# Solute trapping at a solid-phase regrowth front: the crossover temperature

A planar crystallisation front moves at speed $v>0$ into amorphous silicon that contains a dilute solute. Depending on temperature, the front either pushes the solute ahead of it or buries it in the crystal. The problems below derive the temperature that separates the two regimes and apply it to a model of copper in amorphous silicon.

**Conventions**

- $C_a$ and $C_c$ are the numbers of solute atoms per volume on the amorphous and the crystalline side of the front. Both phases have the same density of silicon atoms.
- $\kappa=C_c/C_a$ is the partition ratio. Its equilibrium value, for a front at rest, is $\kappa_e<1$.
- $a$ is the jump distance across the interface, and $D$ is the solute diffusivity that sets the jump rate there. It is taken equal to the diffusivity in the amorphous phase.
- $k_\mathrm{B}$ is Boltzmann's constant and $T$ the absolute temperature.
- Solute deeper than $a$ inside the crystal is treated as immobile.

## Problem 1. Exchange across a front at rest

Solute atoms within a distance $a$ of the interface can jump across it. An atom on the crystalline side jumps into the amorphous phase at the rate $\Gamma$ that a one-dimensional random walk with step $a$ and diffusivity $D$ has in one direction. Find the net flux $J$ from crystal to amorphous phase.

### Solution

First express $\Gamma$ through $D$. A walker that jumps left and right at rate $\Gamma$ each makes $2\Gamma t$ jumps on average in time $t$. The jumps have independent directions, so their mean square displacements add:

$$\langle x^2\rangle = 2\Gamma t\,a^2 .$$

Diffusion in one dimension gives $\langle x^2\rangle=2Dt$. Hence

$$\Gamma=\frac{D}{a^2}.$$

The crystalline exchange layer has thickness $a$ and holds $C_c a$ solute atoms per area. The flux out of the crystal is therefore

$$\Gamma\, C_c a=\frac{D}{a}\,C_c .$$

Let the reverse jump rate be $\Gamma'$. The solute is dilute, so neither rate depends on concentration. At equilibrium $C_c=\kappa_e C_a$ and the two fluxes cancel, which requires $\Gamma'=\kappa_e\Gamma$. The net flux is

$$J=\frac{D}{a}\left(C_c-\kappa_e C_a\right).$$

The quantity $D/a$ has the dimension of a speed. It is the speed at which solute can escape across the interface.

## Problem 2. The moving front and the trapping criterion

The front now advances at speed $v$. Find the steady partition ratio $\kappa$ and the speed at which half of the equilibrium rejection is lost.

### Solution

Follow the crystalline exchange layer as it moves with the front. Per area and time,

- the front sweeps in $vC_a$ solute atoms from the amorphous side,
- the layer leaves $vC_c$ atoms behind in the crystal,
- jumps carry $J$ atoms back into the amorphous phase.

In the steady state the content of the layer is constant:

$$vC_a-vC_c=\frac{D}{a}\left(C_c-\kappa_e C_a\right).$$

Define the dimensionless front speed

$$\beta=\frac{va}{D}.$$

Multiplying the balance by $a/D$ and collecting terms gives $C_c(1+\beta)=C_a(\kappa_e+\beta)$, so

$$\boxed{\kappa=\frac{\kappa_e+\beta}{1+\beta}}$$

For $\beta\to0$ the ratio tends to $\kappa_e$. For $\beta\to\infty$ it tends to 1, and the crystal takes over the solute at the concentration the front meets.

The rejected share of the solute at the front is

$$1-\kappa=\frac{1-\kappa_e}{1+\beta}.$$

It falls to half its equilibrium value at $\beta=1$, that is, at

$$v=\frac{D}{a}.$$

This fixes the meaning of the criterion used below: **solute trapping prevails where $v>D/a$**. The same condition compares two times. The front needs $a/v$ to advance by one jump distance, and a solute atom needs $1/\Gamma=a^2/D$ on average to jump back. The two are equal at $\beta=1$. The equilibrium ratio $\kappa_e$ does not enter the crossover speed.

## Problem 3. From crossover speed to crossover temperature

Let the front speed and the diffusivity follow Arrhenius laws,

$$v=v_0\,e^{-E_v/k_\mathrm{B}T},\qquad D=D_0\,e^{-E_D/k_\mathrm{B}T},$$

with temperature-independent $v_0$, $D_0$, $E_v$, $E_D$ and $a$. Find the temperature $T^*$ at which $v=D/a$.

### Solution

Insert both laws into $\beta$:

$$\beta(T)=r\,e^{-\Delta E/k_\mathrm{B}T},\qquad r=\frac{v_0a}{D_0},\qquad \Delta E=E_v-E_D .$$

The number $r$ is dimensionless, so its logarithm is defined. Setting $\beta=1$ and taking logarithms gives $\ln r=\Delta E/k_\mathrm{B}T^*$, hence

$$\boxed{T^*=\frac{E_v-E_D}{k_\mathrm{B}\,\ln(v_0a/D_0)}}$$

A temperature must be positive. A crossover therefore exists if $\Delta E$ and $\ln r$ are both nonzero and have the same sign.

## Problem 4. On which side of $T^*$ does trapping lie?

(a) Sort the possible signs of $\Delta E$ and $\ln r$.

(b) A model front has the assumed parameters $v_0=$ 3 × 10⁸ cm/s, $E_v=$ 2.7 eV and $a=$ 0.25 nm. A slow model solute has the assumed values $D_0=$ 100 cm²/s and $E_D=$ 3.5 eV. The Arrhenius laws are assumed to hold from 800 K to 1300 K. Is this solute trapped?

### Solution

**(a)** Where $T^*$ exists, replace $\ln r$ by $\Delta E/k_\mathrm{B}T^*$:

$$\ln\beta=\frac{\Delta E}{k_\mathrm{B}}\left(\frac{1}{T^*}-\frac{1}{T}\right).$$

For $\Delta E>0$ the right side is positive above $T^*$. For $\Delta E<0$ it is positive below $T^*$. If the signs of $\Delta E$ and $\ln r$ differ, both terms of $\ln\beta=\ln r-\Delta E/k_\mathrm{B}T$ have the same sign and no crossover occurs.

| Energies | Prefactors | Trapping, $\beta>1$ |
|---|---|---|
| $E_v>E_D$ | $v_0a>D_0$ | above $T^*$ |
| $E_v>E_D$ | $v_0a\le D_0$ | at no temperature |
| $E_v<E_D$ | $v_0a<D_0$ | below $T^*$ |
| $E_v<E_D$ | $v_0a\ge D_0$ | at every temperature |

For $E_v=E_D$ the ratio $\beta=r$ does not depend on temperature.

The physical content is a race between two activated processes. Heating speeds up the one with the larger activation energy by the larger factor. If that is the front, heating favours trapping. If it is the solute, heating favours escape.

**(b)** Here $E_v<E_D$ and $r=$ 0.0750, which is less than 1. The third row of the table applies. Continuing both laws beyond their assumed range puts the formal crossover at 3580 K, above the top of the range. The whole range therefore lies on the trapping side. At 900 K, for instance, $\beta=$ 2260.

## Problem 5. How wide is the crossover?

Define the degree of trapping

$$\phi=\frac{\kappa-\kappa_e}{1-\kappa_e},$$

which is 0 at equilibrium partition and 1 at complete trapping. Take $\Delta E>0$ and $\ln r>0$. Find $\phi(T)$, its slope at $T^*$, and the temperature at which a chosen $\phi$ is reached.

### Solution

From Problem 2,

$$\kappa-\kappa_e=\frac{\kappa_e+\beta-\kappa_e-\kappa_e\beta}{1+\beta}=\frac{\beta(1-\kappa_e)}{1+\beta},$$

so $\phi=\beta/(1+\beta)$. With the form of $\beta$ from Problem 4,

$$\phi(T)=\frac{1}{1+\exp\!\left[\dfrac{\Delta E}{k_\mathrm{B}}\left(\dfrac1T-\dfrac1{T^*}\right)\right]}.$$

Differentiating $\phi=\beta/(1+\beta)$ gives

$$\frac{d\phi}{dT}=\phi(1-\phi)\,\frac{d\ln\beta}{dT}=\phi(1-\phi)\,\frac{\Delta E}{k_\mathrm{B}T^2}.$$

At the crossover $\phi=1/2$, and the slope is

$$\left.\frac{d\phi}{dT}\right|_{T^*}=\frac{\Delta E}{4k_\mathrm{B}T^{*2}}=\frac{\ln r}{4T^*}.$$

Solving $\phi(T)$ for the temperature yields

$$\frac{1}{T_\phi}=\frac{1}{T^*}+\frac{k_\mathrm{B}}{\Delta E}\ln\frac{1-\phi}{\phi}.$$

The crossover is thus a gradual change. On the scale of $1/T$ it is symmetric about $1/T^*$, and its width is proportional to $k_\mathrm{B}/\Delta E$.

## Problem 6. An error in $E_D$: which way does $T^*$ move?

The activation energy of diffusion is revised upward by a small amount. Find $dT^*/dE_D$ in two cases, with $\Delta E>0$ and $\ln r>0$:

(a) the prefactor $D_0$ is kept;

(b) the diffusivity at a reference temperature $T_r<T^*$ is kept, so that $D_0$ changes along with $E_D$.

The front parameters and $a$ stay fixed.

### Solution

**(a)** With $r$ fixed, $T^*$ is proportional to $\Delta E$, and $d\Delta E=-dE_D$. Hence

$$\left.\frac{dT^*}{dE_D}\right|_{D_0}=-\frac{1}{k_\mathrm{B}\ln r}=-\frac{T^*}{\Delta E}.$$

The crossover moves down. A larger $E_D$ with the same $D_0$ means slower diffusion at each temperature.

**(b)** Now $\beta_r=\beta(T_r)$ is fixed. The relation of Problem 4, taken at $T_r$, gives a form of the crossover without prefactors:

$$\frac{1}{T^*}=\frac{1}{T_r}+\frac{k_\mathrm{B}\ln\beta_r}{\Delta E}.$$

Differentiate with respect to $E_D$ at fixed $\beta_r$:

$$-\frac{1}{T^{*2}}\frac{dT^*}{dE_D}=\frac{k_\mathrm{B}\ln\beta_r}{\Delta E^2}=\frac{1}{\Delta E}\left(\frac{1}{T^*}-\frac{1}{T_r}\right).$$

Therefore

$$\left.\frac{dT^*}{dE_D}\right|_{D(T_r)}=\frac{T^*}{\Delta E}\left(\frac{T^*}{T_r}-1\right)>0 .$$

The crossover moves up. Diffusion is pinned at $T_r$, and a larger $E_D$ makes it faster at the higher temperatures where the crossover lies. An error estimate for $T^*$ must therefore state which quantity is held fixed.

## Problem 7. Copper in amorphous silicon: is there a crossover in the anneal range?

Model copper as a fast solute with the assumed values $D_0=$ 10⁻³ cm²/s, $E_D=$ 1.3 eV and $\kappa_e=$ 0.001, the last independent of temperature. The front parameters and the range of validity are those of Problem 4(b).

(a) Find $T^*$ and decide whether copper is trapped anywhere in the range.

(b) Does the answer survive an assumed upward revision of $E_D$ by 0.1 eV, in either form of Problem 6?

### Solution

**(a)** The inputs to the crossover formula are

$$\Delta E=E_v-E_D,\qquad r=\frac{v_0a}{D_0},$$

with $\Delta E=$ 1.40 eV and $r=$ 7500. Both $\Delta E$ and $\ln r$ are positive, so trapping lies above

$T^*=$ 1821 K.

This value exceeds the top of the range, 1300 K. It marks where the two continued Arrhenius lines meet and is no anneal temperature of the model. Its use is the inference it permits: $\beta$ rises with temperature and reaches 1 above the range, so $\beta<1$ throughout the range. The front pushes copper ahead of it at every temperature for which the model is stated.

The individual rates show the same result:

| $T$ (K) | $v$ (nm/s) | $D/a$ (nm/s) | $\beta$ | $\kappa$ |
|---|---|---|---|---|
| 900 | 2.28 | 2.10 × 10⁴ | 1.08 × 10⁻⁴ | 0.00111 |
| 1100 | 1280 | 4.43 × 10⁵ | 0.00289 | 0.00388 |
| 1300 | 1.02 × 10⁵ | 3.65 × 10⁶ | 0.0280 | 0.0282 |

Heating raises both speeds, and it raises $v$ by the larger factor. Their ratio $\beta$ therefore rises, but it stays below 1 inside the range.

**(b)** The revision is finite, so use the full formulas instead of the derivatives. With $D_0$ kept, the crossover moves to 1691 K. With the diffusivity at $T_r=$ 900 K kept, it moves to 1976 K. The shifts have opposite signs, as derived. Both values remain above the range, so the conclusion of part (a) stands in either case.

## Problem 8. How much copper does the front leave behind?

An amorphous film of thickness $L=$ 100 nm contains copper at uniform concentration $C_0$. It regrows from the substrate at 900 K with the parameters of Problem 7. No copper leaves through the surface. Find the share of the copper left in the crystal after 90 % of the film has regrown, and the copper concentration in the amorphous remainder.

### Solution

**Is the remainder mixed?** Diffusion across the film takes a time of order $L^2/D$, and regrowth takes $L/v$. Their ratio is

$$\frac{L^2/D}{L/v}=\frac{vL}{D}=\beta\,\frac{L}{a},$$

which here equals 0.0434. Diffusion is faster than regrowth, so the amorphous remainder is treated as uniform in concentration.

**Is the steady partition ratio applicable?** While the front advances by $a$, the concentration in a remainder of thickness $h$ changes by a fraction of order $a/h$. At the end of this regrowth step $a/h=$ 0.0250. The partition ratio of Problem 2 is therefore applied at each instant.

**Balance.** The remainder holds $N=C_ah$ copper atoms per area. When its thickness changes by $dh<0$, the crystal takes up $C_c|dh|$ atoms, so

$$\frac{dN}{dh}=C_c=\kappa C_a=\kappa\frac{N}{h}.$$

Separating variables and integrating from $h=L$, where $N=C_0L$, gives

$$\frac{N}{C_0L}=\left(\frac{h}{L}\right)^{\kappa},\qquad \frac{C_a}{C_0}=\left(\frac{h}{L}\right)^{\kappa-1}.$$

**Numbers.** The table of Problem 7 gives $\kappa=$ 0.00111 at this temperature. The regrowth step takes 39.5 s. The share of copper left in the crystal is

$1-(h/L)^\kappa=$ 0.255 %,

and the concentration in the remainder has risen by a factor of 9.97. For comparison, the same balance, with the remainder still taken as uniform and with the crossover value $\kappa=(1+\kappa_e)/2$, would leave 68.4 % in the crystal. In this balance, a larger $\kappa$ leaves more copper in the crystal.

## Problem 9. Blocked interface sites bring the crossover into the range

Suppose that interface defects let copper cross at a share $g$ of the sites, equally in both directions and independently of temperature. The front speed, $E_D$ and $\kappa_e$ are unchanged.

(a) Find the new crossover temperature.

(b) Which $g$ places it at 1150 K for the copper model?

(c) Between which temperatures does the degree of trapping then rise from $1/4$ to $3/4$?

### Solution

**(a)** Both jump fluxes of Problem 1 are multiplied by $g$. The factor $D/a$ in the balance of Problem 2 becomes $gD/a$, so $\beta$ is replaced by $\beta/g$. The crossover condition is $\beta=g$, and

$$T^*_g=\frac{E_v-E_D}{k_\mathrm{B}\ln\!\left(v_0a/gD_0\right)}.$$

For $E_v>E_D$ and $v_0a>D_0$, a smaller $g$ enlarges the logarithm and lowers the crossover temperature.

**(b)** The condition $\beta(T^*_g)=g$ gives the required share directly: it is the value of $\beta$ for the unblocked interface at the chosen temperature. At 1150 K this is

$g=$ 0.549 %.

**(c)** Insert $\phi=1/4$ and $\phi=3/4$ into the result of Problem 5, with $T^*$ replaced by $T^*_g$:

$$\frac1{T}=\frac{1}{T^*_g}\pm\frac{k_\mathrm{B}\ln 3}{\Delta E}.$$

The upper sign belongs to $\phi=1/4$. The temperatures are 1067 K and 1247 K, both inside the assumed range.

In this blocked model an anneal at 900 K still has $\phi=$ 0.0194, so the front pushes the copper. An anneal at 1300 K has $\phi=$ 0.836, and trapping prevails. With an unblocked interface the same copper model has its crossover above the range and shows no such change of regime.

The degree of trapping climbs gradually through 1/2 at 1150 K when sites are blocked, but reaches only 0.0273 at the top of the range when they are not. The plot shows $\phi(T)$ for the copper model over the assumed range, with $g=$ 0.549 % for the blocked interface and $g=1$ for the unblocked one; the front parameters, $D_0$ and $E_D$ are the same for both.

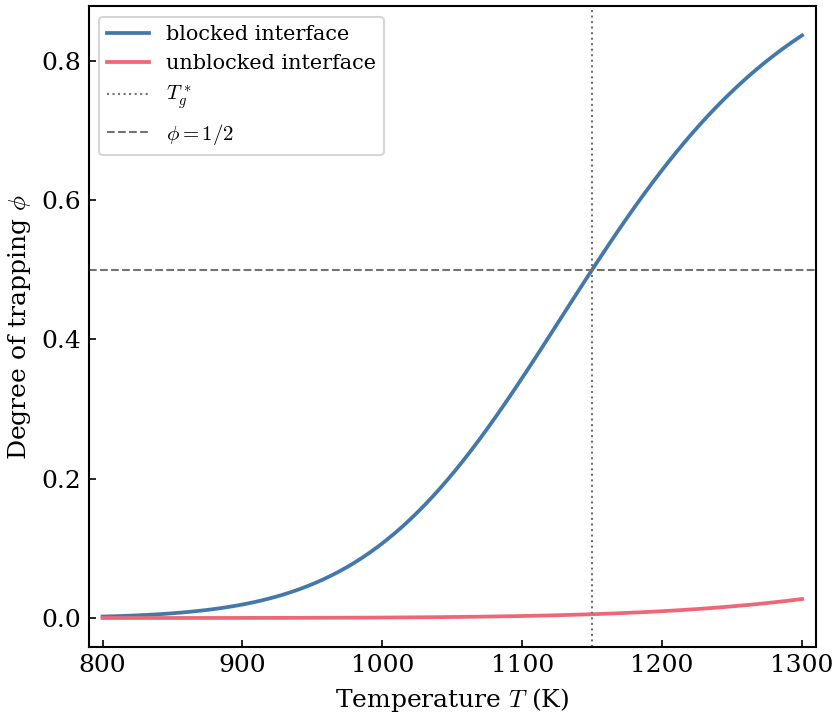

